# Critical grazing angle for loss of the Debye sheath

A floating wall in an oblique magnetic field has a fixed total potential drop, while the quasi-neutral layer in front of it takes a share that grows as the field becomes more grazing. At a critical angle $\alpha^*$ this layer takes the whole drop, and the Debye sheath disappears:

$$\sin\alpha^*=\sqrt{\frac{2\pi m}{M}\left(1+\frac{T_i}{T_e}\right)}$$

Here $m$ is the electron mass and $M$ the mass of a singly charged ion.

## Conventions and premises

The angle $\alpha$ lies between the magnetic field and the **surface**, with $0<\alpha<\pi/2$. The coordinate $x$ runs along the surface normal towards the wall, and all quantities depend on $x$ alone. The field is $\mathbf B=B(\sin\alpha,\cos\alpha,0)$. The potential $\phi$ is zero at the entrance of the magnetic presheath (the Chodura layer), where the density is $n_0$. A prime means $d/dx$, $e$ is the positive elementary charge, and

$$c_s=\sqrt{\frac{k_B(T_e+T_i)}{M}},\qquad \omega=\frac{eB}{M},\qquad \rho=\frac{c_s}{\omega}.$$

The derivation uses these premises:

1. The layers are steady and free of collisions, ionisation and recombination.
2. The ions are an isothermal fluid at temperature $T_i$.
3. The electron density is $n_0\exp(e\phi/k_BT_e)$. The gap that wall losses leave among the returning electrons is left out of this density.
4. Electron guiding centres are tied to $\mathbf B$, and the electron gyroradius is taken to zero relative to $\rho$.
5. The Debye length is taken to zero relative to $\rho$, so the magnetic presheath is quasi-neutral.
6. The ions enter the magnetic presheath along $\mathbf B$ at the lowest speed that permits a layer.
7. A Debye sheath, where there is one, has a potential that falls monotonically towards the wall, and ions enter it with $Mv_x^2>k_BT_i$.
8. The wall floats, absorbs every arriving electron and ion, and emits no electrons.

## Step 1: ion equations in the quasi-neutral layer

The momentum equation contains the electric force, the ion pressure gradient and the magnetic force. Its $x$ component is

$$v_xv_x'=-\frac{e}{M}\phi'-\frac{k_BT_i}{M}\frac{n'}{n}-\omega v_z\cos\alpha .$$

Premise 3 and quasi-neutrality give $e\phi'=k_BT_e\,n'/n$. Continuity, $nv_x=\text{const}$, gives $n'/n=-v_x'/v_x$. The three components therefore become

$$\left(v_x-\frac{c_s^2}{v_x}\right)v_x'=-\omega v_z\cos\alpha,$$

$$v_xv_y'=\omega v_z\sin\alpha,$$

$$v_xv_z'=\omega(v_x\cos\alpha-v_y\sin\alpha).$$

Uniform flow at speed $u$ along $\mathbf B$, with $\mathbf v=u(\sin\alpha,\cos\alpha,0)$, satisfies all three.

## Step 2: entrance speed

Add a small disturbance proportional to $e^{\kappa x}$ to the uniform flow. The linearised equations have a nonzero solution with $\kappa\neq0$ if

$$\kappa^2=\frac{\omega^2}{u^2}\,\frac{u^2-c_s^2}{c_s^2-u^2\sin^2\alpha}.$$

For $u<c_s$ the right side is negative, so the disturbance oscillates in space and does not grow into a layer. For $c_s<u<c_s/\sin\alpha$ there is a real growing solution. The lower limit of this range is $u=c_s$, where $\kappa=0$ and the linear equations do not decide. The next step shows that a nonlinear layer exists there, so premise 6 sets the entrance speed to $c_s$.

## Step 3: from the entrance to the sonic point

Write $s=\sin\alpha$, $w=v_x/c_s$, $V_y=v_y/c_s$ and $V_z=v_z/c_s$. At the entrance $w=s$, $V_y=\cos\alpha$ and $V_z=0$.

Dividing the $y$ equation by the $x$ equation removes $V_z$:

$$\frac{dV_y}{dw}=\tan\alpha\left(\frac1{w^2}-1\right).$$

Integration from the entrance gives

$$V_y=\frac{2-s(w+1/w)}{\cos\alpha}.$$

The bracket in the $z$ equation then becomes a square:

$$w\cos\alpha-V_y\sin\alpha=\frac{(w-s)^2}{w\cos\alpha}.$$

The $x$ equation reads

$$w'=\frac{\cos\alpha}{\rho}\,\frac{wV_z}{1-w^2}.$$

Dividing the $z$ equation by it yields

$$\frac{d(V_z^2)}{dw}=\frac{2(1-w^2)(w-s)^2}{w^3\cos^2\alpha}.$$

The right side is positive for $0<w<1$, except at $w=s$, where it vanishes. Since $V_z^2=0$ at $w=s$, a solution with $w<s$ would need $V_z^2<0$. The flow can therefore leave the entrance only towards larger $w$, which requires $V_z>0$.

Close to the entrance, integration gives $V_z^2\approx 2(w-s)^3/(3s^3)$. Hence $w'$ varies as $(w-s)^{3/2}$, and the distance back to $w=s$ diverges. On the scale $\rho$, the uniform entrance plasma lies at $x\to-\infty$, as a layer solution requires.

From there $w$ rises steadily. At $w=1$ the velocity $V_z$ is still positive while $1-w^2$ vanishes, so the gradient diverges and the quasi-neutral solution ends. For isothermal fluid ions with $Mv_x^2>k_BT_i$ and Boltzmann electrons, Bohm's criterion requires $v_x\ge c_s$ at the edge of a Debye sheath. The quasi-neutral layer reaches no more than $c_s$. If a Debye sheath exists, its edge is therefore at $v_x=c_s$.

## Step 4: share of the magnetic presheath

Continuity from the entrance to any point of the quasi-neutral layer gives $n v_x=n_0c_s\sin\alpha$, or $n/n_0=\sin\alpha/w$. With premise 3,

$$\phi=\frac{k_BT_e}{e}\ln\frac{\sin\alpha}{w}.$$

At a Debye sheath edge, $w=1$ and

$$\phi_{\rm edge}=\frac{k_BT_e}{e}\ln(\sin\alpha).$$

This value is negative and falls as the angle becomes smaller.

## Step 5: total floating drop

The electric field points along $x$, so the $\mathbf E\times\mathbf B$ drift points along $z$, parallel to the wall. It carries no electrons to the surface, and their arrival is set by motion along $\mathbf B$.

The potential falls monotonically to its wall value $\phi_w<0$. An electron starting at the entrance reaches the wall if its parallel speed exceeds $v_c=\sqrt{-2e\phi_w/m}$. For a Maxwellian, the flux per area perpendicular to $\mathbf B$ is

$$n_0\sqrt{\frac{m}{2\pi k_BT_e}}\int_{v_c}^{\infty}v\,e^{-mv^2/2k_BT_e}\,dv
=n_0\sqrt{\frac{k_BT_e}{2\pi m}}\;e^{e\phi_w/k_BT_e}.$$

Per area of the wall, this flux is multiplied by $\sin\alpha$. The ion flux per area of the wall is $n_0c_s\sin\alpha$. A floating wall draws no net current, so the two are equal:

$$n_0\sqrt{\frac{k_BT_e}{2\pi m}}\;e^{e\phi_w/k_BT_e}\sin\alpha=n_0c_s\sin\alpha .$$

The factor $\sin\alpha$ cancels. Inserting $c_s$ gives

$$\phi_w=\frac{k_BT_e}{2e}\ln\left[\frac{2\pi m}{M}\left(1+\frac{T_i}{T_e}\right)\right].$$

The total drop does not depend on the field angle. The assumed sign $\phi_w<0$ requires the argument of the logarithm to be below 1.

## Step 6: critical angle

Define $\alpha^*$ by $\sin\alpha^*=\exp(e\phi_w/k_BT_e)$, which is the formula at the top of the page. The potential change across the Debye sheath is then

$$\phi_w-\phi_{\rm edge}=\frac{k_BT_e}{e}\ln\frac{\sin\alpha^*}{\sin\alpha}.$$

There are three cases:

- **$\alpha>\alpha^*$:** the change is negative. A Debye sheath repels electrons and takes the part of the drop that the magnetic presheath leaves.
- **$\alpha=\alpha^*$:** the change is zero. The magnetic presheath takes the whole drop.
- **$\alpha<\alpha^*$:** the quasi-neutral potential reaches $\phi_w$ before the ions reach $w=1$. The layer ends at the wall, and no Debye sheath forms.

In the third case, setting $\phi=\phi_w$ in Step 4 gives the normal ion speed at the wall:

$$\frac{v_x}{c_s}=\frac{\sin\alpha}{\sin\alpha^*}<1.$$

The ions then strike the wall with a subsonic normal velocity. Bohm's criterion is not violated, because there is no Debye sheath edge at which to apply it.

## Numerical illustration: hydrogen plasma on a tungsten tile

Consider H⁺ ions with $T_i/T_e$ = 1 in front of a floating tungsten tile at $B$ = 1 T. The tile enters through premise 8, so the result needs no material constant of tungsten. With the proton mass for $M$,

$$\sin\alpha^*=\sqrt{\frac{4\pi m}{M}},$$

which equals 0.0827. The critical angle is **4.75°**. For cold ions, $T_i=0$, the same formula gives 3.35°.

To express the drops in volts, take an assumed electron temperature $k_BT_e$ = 5 eV. The total drop is $\phi_w$ = −12.5 V at every angle in the table.

How do the two layers divide this drop as the field becomes more grazing? The plot shows the potential change in each layer against $\alpha$, with $T_i/T_e$ = 1 and $k_BT_e$ = 5 eV held fixed. Towards smaller angles the quasi-neutral layer takes a growing share, until at $\alpha^*$ = 4.75° it takes the whole drop and the change in the Debye sheath reaches zero.

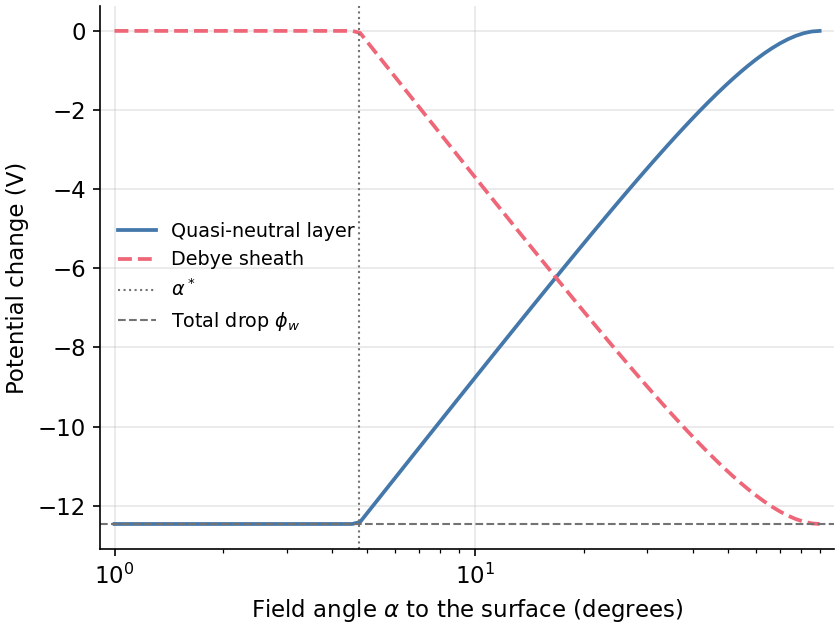

| Field angle $\alpha$ | Change in quasi-neutral layer (V) | Change in Debye sheath (V) | $v_x/c_s$ at end of quasi-neutral layer |
|---|---|---|---|
| 10° | −8.75 | −3.71 | 1 |
| 4.75° | −12.5 | 0 | 1 |
| 2° | −12.5 | 0 | 0.422 |

The field strength cancels from $\alpha^*$ but sets the length $\rho$, here 323 µm. For an assumed entrance density of 10¹⁹ m⁻³, the Debye length at the wall for $\alpha=\alpha^*$, where the density is $n_0\sin\alpha^*$, is 18.3 µm. The electron gyroradius $\sqrt{mk_BT_e}/(eB)$ is 5.33 µm. Both are below one tenth of $\rho$, in line with the ordering in premises 4 and 5.